Gain and thermal noise of a two-capacitor charge-sharing global shutter

A global-shutter pixel with two capacitors in a chain stores the reset level on the far one and the signal level on the near one. The row readout first reads the far capacitor, then joins the two and reads again. This page derives the gain of the difference between the two readings, and its thermal noise.

Result

With C1 holding the signal and C2 holding the reset level, the difference gain is

g = C1/(C1 + C2).

The thermal noise variance, referred to the sampled voltage, is

σ_in² = kT (1/C1 + 1/C2),

provided that the joining switch stays closed during the second reading and that the column is slow compared with the redistribution of charge between the capacitors.

1. Circuit, sequence and premises

A driver (the follower behind the floating diffusion) feeds node 1 through switch S1. Node 1 carries C1 to ground. Switch S2 connects node 1 to node 2, which carries C2 to ground. A buffer of gain 1 passes the voltage of node 2 to the column. The input capacitance of the buffer is counted in C2.

The sequence has four steps.

(a) S1 and S2 are closed and the driver sits at the reset level Vr. After settling, S2 opens, and node 2 holds V2.
(b) S1 is still closed and the driver moves to the signal level Vs. After settling, S1 opens, and node 1 holds V1.
(c) The column reads node 2. This is reading A.
(d) S2 closes with S1 open. After settling, the column reads node 2 again. This is reading B.

The output is D = B − A, and the wanted input is ΔV = Vs − Vr. An offset common to Vr and Vs, such as the frozen reset noise of the floating diffusion, cancels in ΔV.

The premises are:

• The capacitors are linear and do not leak. The switches inject no charge.
• A switch opens abruptly, so each capacitor keeps the voltage it had at that instant.
• The driver is a noiseless voltage source behind a resistance. R1 is this resistance plus that of closed S1, and R2 is the resistance of closed S2.
• Both resistances are at temperature T and carry classical white Nyquist noise. In the convention used here, the noise voltage e of a resistance R obeys ⟨e(t) e(t′)⟩ = 2kTR δ(t − t′), which corresponds to a one-sided spectral density 4kTR. Noises of different resistors are independent.
• The buffer and the column add no noise of their own. The column is a first-order low-pass filter with time constant τc.

Here k is the Boltzmann constant and angle brackets denote an ensemble average.

2. Noise held on C2

While S1 and S2 are both closed, the two nodes interact, so the noise on C2 has to be found for the whole chain. Let x1 and x2 be the deviations of the node voltages from Vr, and write G1 = 1/R1 and G2 = 1/R2. Current balance at the nodes gives

C1 dx1/dt = −(G1 + G2) x1 + G2 x2 + G1 e1 − G2 e2,
C2 dx2/dt = G2 x1 − G2 x2 + G2 e2.

The noise e2 enters with opposite signs because the current through S2 leaves one node and enters the other.

Let s11 = ⟨x1²⟩, s22 = ⟨x2²⟩ and s12 = ⟨x1 x2⟩. White noise acting during a short interval is independent of the voltages at its start. It therefore adds a covariance proportional to the interval. With the strengths 2kT/G1 and 2kT/G2 of e1 and e2, the covariances obey

ds11/dt = [−2(G1 + G2) s11 + 2G2 s12]/C1 + 2kT (G1 + G2)/C1²,
ds22/dt = [2G2 s12 − 2G2 s22]/C2 + 2kT G2/C2²,
ds12/dt = [−(G1 + G2) s12 + G2 s22]/C1 + [G2 s11 − G2 s12]/C2 − 2kT G2/(C1 C2).

All three right-hand sides vanish for

s11 = kT/C1, s22 = kT/C2, s12 = 0.

In the third equation, for example, the terms with s22 and s11 each give kT G2/(C1 C2), and together they cancel the last term.

This stationary solution is unique. Without noise, the stored energy (C1 x1² + C2 x2²)/2 falls at the rate G1 x1² + G2 (x1 − x2)², which is positive unless both deviations are zero. Every deviation therefore dies out, and so does any difference between two solutions for the covariances.

When S2 opens, node 2 thus holds

V2 = Vr + n2, with ⟨n2⟩ = 0 and ⟨n2²⟩ = kT/C2.

The presence of C1 on the chain does not change this variance.

3. Noise held on C1

After S2 has opened, R1 and C1 form a single RC circuit. The deviation x1 from Vs obeys

R1 C1 dx1/dt = −x1 + e1.

The starting value decays as exp(−t/(R1 C1)). After settling, x1 is the response to noise that arrived after S2 opened:

x1(t) = ∫₀^∞ ds e1(t − s) exp(−s/(R1 C1))/(R1 C1).

Squaring, averaging and using the delta function gives

⟨x1²⟩ = 2kT R1/(R1 C1)² ∫₀^∞ ds exp(−2s/(R1 C1)) = 2kT R1/(R1 C1)² · R1 C1/2 = kT/C1.

When S1 opens, node 1 holds

V1 = Vs + n1, with ⟨n1⟩ = 0 and ⟨n1²⟩ = kT/C1.

The noise that forms n1 arrived after n2 had been frozen. White noise at different times is independent, hence ⟨n1 n2⟩ = 0.

4. Joining the capacitors

Reading A takes place with node 2 isolated. Its voltage is constant, and the settled column gives A = V2.

S2 then closes while S1 is open. No charge can leave the pair, so the instantaneous voltages v1 and v2 satisfy

C1 v1 + C2 v2 = C1 V1 + C2 V2.

Define the shared level

Vm = (C1 V1 + C2 V2)/(C1 + C2)

and the voltage across the switch, u = v1 − v2. Inserting v1 = v2 + u into charge conservation gives

v2 = Vm − g u, with g = C1/(C1 + C2).

The current through the switch is (u + e2)/R2. It lowers v1 at the rate current/C1 and raises v2 at the rate current/C2. With the series capacitance Cs, defined by 1/Cs = 1/C1 + 1/C2, this gives

τ du/dt = −u − e2, with τ = R2 Cs.

The mean of u decays to zero, so the mean of v2 settles at Vm. The settled difference, leaving aside the noise generated during joining, is

Vm − V2 = (C1 V1 + C2 V2 − C1 V2 − C2 V2)/(C1 + C2) = g (V1 − V2).

Inserting the held voltages gives

Vm − V2 = g ΔV + g (n1 − n2).

The gain is therefore g. Referred to the sampled voltage, the noise n2 enters at full strength although C2 contributes to both readings: reading A subtracts all of n2, and the shared level returns the fraction C2/(C1 + C2) of it. What remains is −g n2.

5. Redistribution noise and the column

The closed switch keeps exchanging charge between the capacitors. The equation for u has the same form as that for x1 in section 3, with R2 and Cs in place of R1 and C1; the sign of e2 does not affect the variance. After settling,

⟨u²⟩ = kT/Cs.

Over a further time z, the old value of u decays by exp(−z/τ), and the newly arriving noise is independent of it. Hence

⟨u(t) u(t + z)⟩ = (kT/Cs) exp(−z/τ) for z ≥ 0.

At node 2 this appears as the redistribution noise r = −g u, with variance g² kT/Cs. It originates after joining, and once u has lost its starting value it is independent of n1 and n2.

The column output is the input weighted with exp(−s/τc)/τc over past times s. The variance of the filtered noise is a double integral over two past times. Taking the earlier of the two delays as s and their separation as z, and counting both orderings, gives the fraction of the variance that passes:

φ = 2 ∫₀^∞ ds ∫₀^∞ dz exp(−(2s + z)/τc) exp(−z/τ)/τc².

The integral over s gives τc/2, and the integral over z gives τ τc/(τ + τc). Therefore

φ = τ/(τ + τc).

For τc much longer than τ, φ tends to zero: the column averages over many independent values of r. The held errors n1 and n2 are constant during the reading, so this averaging does not reduce them.

6. Total noise

The settled output is g ΔV + g (n1 − n2) plus the filtered redistribution noise. All three noise terms are independent, so their variances add:

σ_D² = g² kT (1/C1 + 1/C2) + φ g² kT/Cs.

Since 1/Cs = 1/C1 + 1/C2, both terms contain the same factor. Division by g² refers the variance to the sampled voltage:

σ_in² = kT (1/C1 + 1/C2) (1 + φ).

In the limit φ → 0 this becomes

σ_in² = kT (1/C1 + 1/C2),

and the corresponding variance at the output is

σ_D² = g² kT (1/C1 + 1/C2) = kT C1/[C2 (C1 + C2)].

If S2 is opened again before reading B, one value of r is frozen on node 2. The column then sees a constant and cannot average it. This corresponds to φ = 1, and the variance is twice that of the slow-column limit. Keeping S2 closed during reading B is thus part of the result.

7. Time needed for the second reading

A slow column suppresses r, but its output must also reach the new level. Let t be the time since S2 closed, and let the column start from the settled reading A = V2. The mean input to the column, for given held voltages, is

v2(t) = Vm − g (V1 − V2) exp(−t/τ).

Write the column output as Vm − g (V1 − V2) f(t). The low-pass equation then requires

τc df/dt = exp(−t/τ) − f, with f(0) = 1.

For τc ≠ τ the solution is

f(t) = [τc exp(−t/τc) − τ exp(−t/τ)]/(τc − τ).

The gain reached at time t is g (1 − f). The slow-column results of section 6 therefore belong to the ordering τ ≪ τc ≪ t: the first inequality removes the redistribution noise, and the second completes the signal.

8. Dividing a fixed total capacitance

Let the sum Ct = C1 + C2 be fixed, and let C1 = x Ct with 0 < x < 1. Then g = x, and in the slow-column limit

σ_in² = kT/[Ct x (1 − x)].

Because x (1 − x) = 1/4 − (x − 1/2)², the input-referred noise is smallest at x = 1/2. Equal capacitors thus give the lowest thermal noise for a given total, σ_in² = 4kT/Ct, with a gain of 1/2.

9. Numerical illustration: a hot vehicle camera

The pixel is at T = 398 K, with C1 = 50 fF and C2 = 50 fF. The model further assumes a switch resistance R2 = 10000 Ω, a column time constant τc = 100 ns, a reading time t = 1000 ns after joining, and a largest sampled difference |ΔV| = 0.8 V.

Gain: g = 0.500, so the largest sampled difference gives an output of magnitude 0.400 V.

Held noise: each capacitor contributes √(kT/C) = 0.332 mV rms. Together they give

σ_in = √[kT (1/C1 + 1/C2)] = 0.469 mV rms

referred to the sampled voltage, and g σ_in = 0.234 mV rms at the output.

Column condition: the series capacitance is Cs = 25 fF, which gives τ = 0.250 ns and φ = 0.00249. Including this remainder raises the input-referred rms noise by 0.125 percent. The unsettled fraction of the signal at the reading time is f = 4.55 × 10⁻⁵.

Which column time constants suppress the redistribution noise and still let the signal settle? The figure shows the passed fraction φ of the redistribution variance and the unsettled signal fraction f against τc, with C1 = 50 fF, C2 = 50 fF, R2 = 10000 Ω and t = 1000 ns held fixed. φ falls through 1/2 at τc = τ and f rises as τc approaches t, which leaves a window between τ and t where both are small.

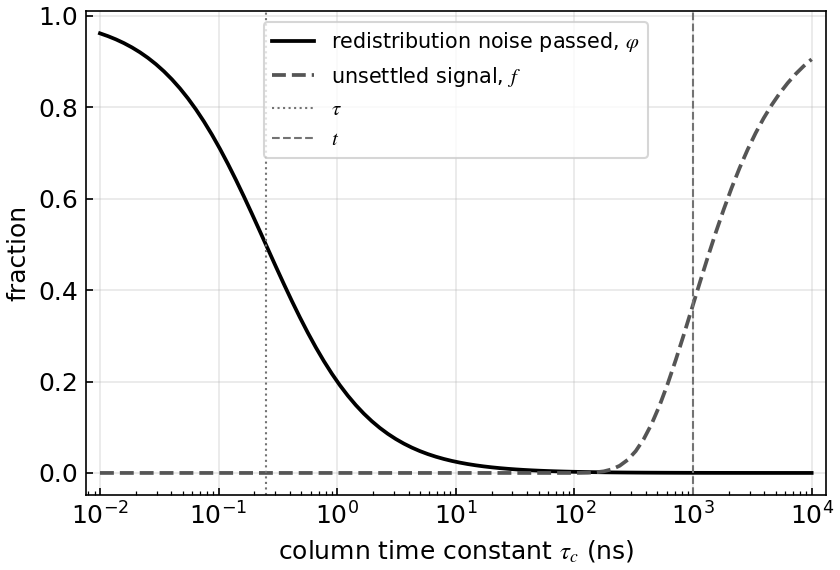

If S2 were opened before the second reading, the input-referred noise would be 0.663 mV rms instead.

With the slow column, the ratio of the largest sampled difference to the thermal noise is 20 log₁₀(|ΔV|/σ_in) = 64.6 dB. This is the model's limit from the capacitor noise alone.